Dear colleague,

Suppose a resist edge starts straight and is then developed for a long time, with little lateral smoothing. In a linear model with uncorrelated noise and an infinitely long edge, its rms roughness then grows as the fourth root of time, with a prefactor fixed by two parameters. Below are two derivations of this law, one through the roughness spectrum and one through the correlations between neighbouring columns of resist. The second also shows how long you must develop before the fourth root appears.

## The model and the result

Let $y$ run along the edge, and let $h(y,t)$ be the displacement of the edge from its mean straight position, measured in the frame that moves with the mean development front. The model is

$$\frac{\partial h}{\partial t}=\nu\frac{\partial^2 h}{\partial y^2}+\eta(y,t),\qquad h(y,0)=0,$$

with constant $\nu>0$. The noise has zero mean and covariance

$$\langle\eta(y,t)\,\eta(y',t')\rangle=2B\,\delta(y-y')\,\delta(t-t').$$

Angle brackets denote an average over many nominally identical edges. The units are length²/time for $\nu$ and length³/time for $B$. For an infinitely long edge the claim is

$$w^2(t)\equiv\langle h^2\rangle=B\sqrt{\frac{2t}{\pi\nu}},\qquad w(t)\propto t^{1/4}.$$

Here $w$ is the rms roughness of one edge, that is, one standard deviation.

## First derivation: add up the roughness spectrum

**Modes.** Take an edge of length $L$ with periodic ends and write

$$h(y,t)=\sum_k h_k(t)\,e^{iky},\qquad h_k=\frac1L\int_0^L h\,e^{-iky}\,dy,\qquad k=\frac{2\pi n}{L},$$

with $n$ any integer. The same transform of the noise gives

$$\langle\eta_k(t)\,\eta_{k'}^*(t')\rangle=\frac{1}{L^2}\int_0^L 2B\,e^{-i(k-k')y}\,dy\;\delta(t-t')=\frac{2B}{L}\,\delta_{kk'}\,\delta(t-t').$$

Each mode therefore evolves independently in second moments. It obeys $\dot h_k=-\nu k^2h_k+\eta_k$, and the flat start gives

$$h_k(t)=\int_0^t e^{-\nu k^2(t-s)}\,\eta_k(s)\,ds.$$

**Spectrum.** Squaring and averaging leaves one time integral, because the noise at different times is uncorrelated:

$$\langle|h_k|^2\rangle=\frac{2B}{L}\int_0^t e^{-2\nu k^2(t-s)}\,ds=\frac{S(k,t)}{L},$$

$$S(k,t)=\frac{B}{\nu k^2}\left(1-e^{-2\nu k^2t}\right),\qquad S(0,t)=2Bt.$$

This $S$ is the two-sided power spectral density, normalised so that its integral over all $k$ with measure $dk/2\pi$ is the variance.

**From a finite to an infinite edge.** On a finite edge, define the roughness about the mean position of that same edge. Subtracting this mean removes the mode $k=0$, and Parseval's theorem gives

$$w_L^2=\frac1L\sum_{k\neq0}S(k,t).$$

The time integral above shows that $S$ decreases with $|k|$, since each exponential in it does. A sum over equally spaced points of a decreasing function lies below its integral by at most one spacing times its value at the origin. Applying this to both signs of $k$, with spacing $2\pi/L$, gives

$$w^2-\frac{4Bt}{L}\le w_L^2\le w^2,\qquad w^2=\int_{-\infty}^{\infty}\frac{dk}{2\pi}\,S(k,t).$$

At fixed $t$ the two bounds meet as $L\to\infty$, so $w^2$ is the variance of the infinitely long edge.

**The integral.** Put $\alpha=2\nu t$ and integrate by parts. The boundary terms vanish, because $(1-e^{-\alpha k^2})/k$ goes to zero both at $k=0$ and at $k=\pm\infty$. Hence

$$\int_{-\infty}^{\infty}\frac{1-e^{-\alpha k^2}}{k^2}\,dk=2\alpha\int_{-\infty}^{\infty}e^{-\alpha k^2}\,dk=2\sqrt{\pi\alpha}.$$

Multiplying by $B/(2\pi\nu)$ yields

$$w^2=\frac{B}{2\pi\nu}\,2\sqrt{2\pi\nu t}=B\sqrt{\frac{2t}{\pi\nu}},$$

which is the stated result.

## Second derivation: follow the correlations between columns

**Columns.** Now divide an infinite edge into columns of width $a$, with displacements $h_n$. Averaging the noise over one column gives $\eta_n$ with covariance $(2B/a)\,\delta_{nn'}\,\delta(t-t')$. Replacing the second derivative by its nearest-neighbour difference gives

$$\frac{dh_n}{dt}=\frac{\nu}{a^2}\left(h_{n+1}-2h_n+h_{n-1}\right)+\eta_n,\qquad h_n(0)=0.$$

The continuum edge is the limit $a\to0$ at fixed $t$, $\nu$ and $B$.

**An equation for the correlations.** Let $C_m(t)=\langle h_nh_{n+m}\rangle$, which does not depend on $n$ because all columns are equivalent. During a short interval $dt$, column $n$ receives a random kick of variance $(2B/a)\,dt$. This kick is uncorrelated with the displacements at the start of the interval, because those contain earlier noise alone. Expand the product $h_nh_{n+m}$ at time $t+dt$ and average it:

- smoothing of column $n$ contributes $(\nu/a^2)(C_{m+1}-2C_m+C_{m-1})\,dt$;
- smoothing of column $n+m$ contributes the same amount;
- the product of the two kicks contributes $(2B/a)\,\delta_{m0}\,dt$.

The remaining terms are of order $dt^2$. With $\kappa=2\nu/a^2$,

$$\frac{dC_m}{dt}=\kappa\left(C_{m+1}-2C_m+C_{m-1}\right)+\frac{2B}{a}\,\delta_{m0},\qquad C_m(0)=0.$$

**Its solution.** Let $I_m$ be the modified Bessel function of the first kind, and define

$$g_m(t)=e^{-2\kappa t}I_m(2\kappa t).$$

The recurrence $2I_m'=I_{m-1}+I_{m+1}$ gives $\dot g_m=\kappa(g_{m+1}-2g_m+g_{m-1})$, and $g_m(0)=\delta_{m0}$. Now set

$$C_m(t)=\frac{2B}{a}\int_0^t g_m(\tau)\,d\tau.$$

Its time derivative is $(2B/a)\,g_m(t)$. Its smoothing term is $(2B/a)\,[g_m(t)-\delta_{m0}]$, by integration of the equation for $g_m$. The two differ by exactly the source term, so the correlation equation is satisfied.

No other solution bounded in $m$ exists. The difference $D_m$ of two such solutions starts at zero and obeys the equation without the source, so its largest magnitude $M(t)=\sup_m|D_m(t)|$ satisfies $M(t)\le4\kappa\int_0^tM(s)\,ds$. Grönwall's inequality then gives $M=0$. The physical correlations are bounded, since $|C_m|\le C_0$ by the Cauchy–Schwarz inequality.

**The variance.** Put $T=2\kappa t=4\nu t/a^2$. Differentiation, with $I_0'=I_1$ and $I_1'=I_0-I_1/x$, confirms that

$$\int_0^T e^{-x}I_0(x)\,dx=T e^{-T}\left[I_0(T)+I_1(T)\right].$$

The variance of one column is therefore

$$C_0(t)=\frac{2Bt}{a}\,e^{-T}\left[I_0(T)+I_1(T)\right].$$

**The continuum limit.** As $a\to0$, $T\to\infty$, and both Bessel functions approach $e^T/\sqrt{2\pi T}$. Then

$$C_0\to\frac{2Bt}{a}\,\frac{2}{\sqrt{2\pi T}}=\frac{4Bt}{\sqrt{8\pi\nu t}}=B\sqrt{\frac{2t}{\pi\nu}}.$$

This is the same law, reached without a spectrum or a finite edge.

## What this means for a long development

The result can be rewritten as

$$w^2=\frac{2Bt}{\ell(t)},\qquad \ell(t)=\sqrt{2\pi\nu t}.$$

For $T\to0$ the columns give $C_0\to2Bt/a$ instead. In both cases the accumulated noise $2Bt$ is divided by a length. That length is the column width before neighbours have exchanged displacement, and the growing length $\ell$ afterwards. The rms roughness thus starts as $t^{1/2}$ and crosses over to $t^{1/4}$.

The local slope of $\ln\sqrt{C_0}$ against $\ln t$ describes the crossover. Since $dC_0/dt=(2B/a)\,e^{-T}I_0(T)$,

$$p(T)=\frac{t}{2C_0}\frac{dC_0}{dt}=\frac{I_0(T)}{2\left[I_0(T)+I_1(T)\right]}.$$

It tends to 1/2 for $T\to0$ and to 1/4 for $T\to\infty$. Weak smoothing makes $T$ small at a given time, and extended development makes it large again.

Here is a model resist with assumed parameters: $\nu=$ 0.05 nm²/s, $B=$ 0.05 nm³/s and column width $a=$ 1 nm. The values below belong to this model.

| $t$ (s) | $T$ | $w$, continuum (nm) | $\sqrt{C_0}$, columns (nm) | slope $p$ |
|---|---|---|---|---|
| 15 | 3 | 0.831 | 0.812 | 0.276 |
| 60 | 12 | 1.18 | 1.17 | 0.255 |
| 240 | 48 | 1.66 | 1.66 | 0.251 |

Each row has four times the development time of the row above. The continuum law multiplies the roughness by $\sqrt2$ at each step. The columns multiply it by 1.44 at the first step and by 1.42 at the second. With no smoothing at all, $C_0=2Bt/a$ and the factor would be 2. A fourfold change of development time therefore tells the two regimes apart.

Rms roughness is plotted here against development time on logarithmic axes, with $\nu=$ 0.05 nm²/s, $B=$ 0.05 nm³/s and $a=$ 1 nm held fixed. The column result follows the unsmoothed $t^{1/2}$ line at short times and bends over to the continuum $t^{1/4}$ line at long times. The two limiting lines cross where $\ell=a$, at $t=$ 3.18 s.

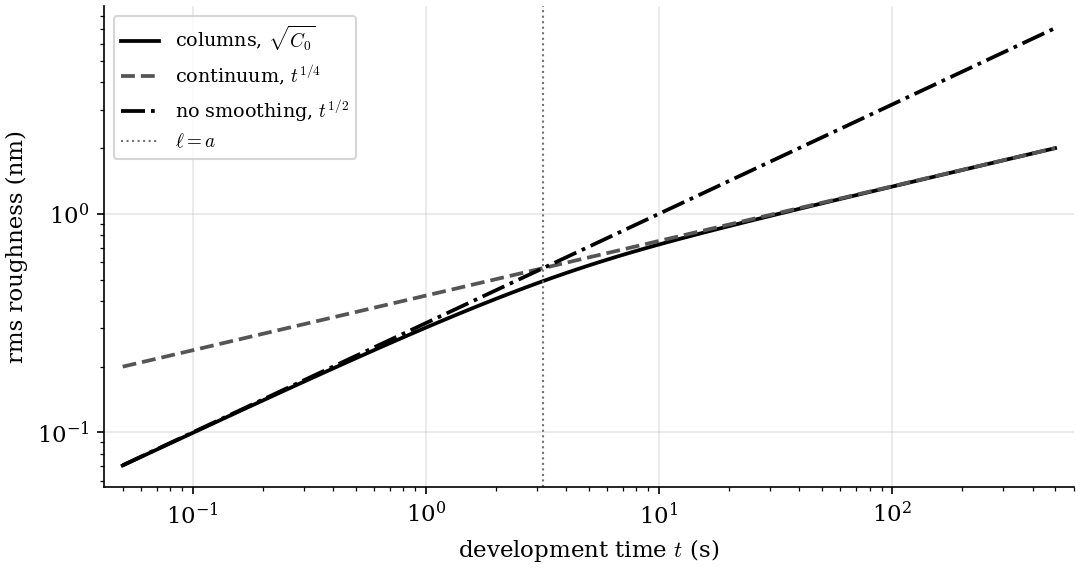

The length of the edge you analyse sets the other end of the range. Dividing the bound $4Bt/L$ by $w^2$ shows that a finite periodic edge loses at most the fraction $2\ell/L$ of the variance. For $L=$ 1000 nm and the longest time in the table, $\ell=$ 8.68 nm, and the loss is at most 1.74 %. This is the meaning of "early time": $\ell$ must remain much shorter than the edge, however long the development lasts on the clock.

The spectrum offers a check that needs neither $\nu$ nor $B$ beforehand. In the continuum model its plateau at small $k$ is $P=2Bt$. Its tail, where $2\nu k^2t\gg1$, is $A/k^2$ with $A=B/\nu$. Eliminating the two parameters gives

$$w^2=\sqrt{\frac{PA}{\pi}}.$$

If you plot spectra for several development times, the model predicts a plateau that rises in proportion to $t$ and a tail that stays in place.

For line width, suppose that the two edges of a line have the same $\nu$ and $B$ and independent noise. The width fluctuation is the difference of the two displacements, so its variance is $2w^2$ and its rms value also grows as $t^{1/4}$.

## What each route assumes

**Both routes** assume the following:

- The smoothing is linear, and $\nu$ and $B$ are constant along the edge and in time.
- The noise has zero mean and is uncorrelated between different positions and different times. Its distribution need not be Gaussian, because both derivations use second moments alone.
- The edge starts flat. By linearity, an initial roughness uncorrelated with the noise adds its own variance, with each spectral component multiplied, in the continuum model, by $e^{-2\nu k^2t}$.

**The spectral route** also assumes a continuous edge with periodic ends, and it measures roughness about the mean position of that edge. It takes $L\to\infty$ at fixed time. The condition for using its result on a finite edge is $2\ell\ll L$.

**The column route** also assumes an infinite row of equivalent columns, smoothing between nearest neighbours, and noise that is uncorrelated from column to column. It measures roughness about the ensemble mean, which is zero. It takes $a\to0$ at fixed time. The condition for using the fourth-root law at finite column width is $T=4\nu t/a^2\gg1$.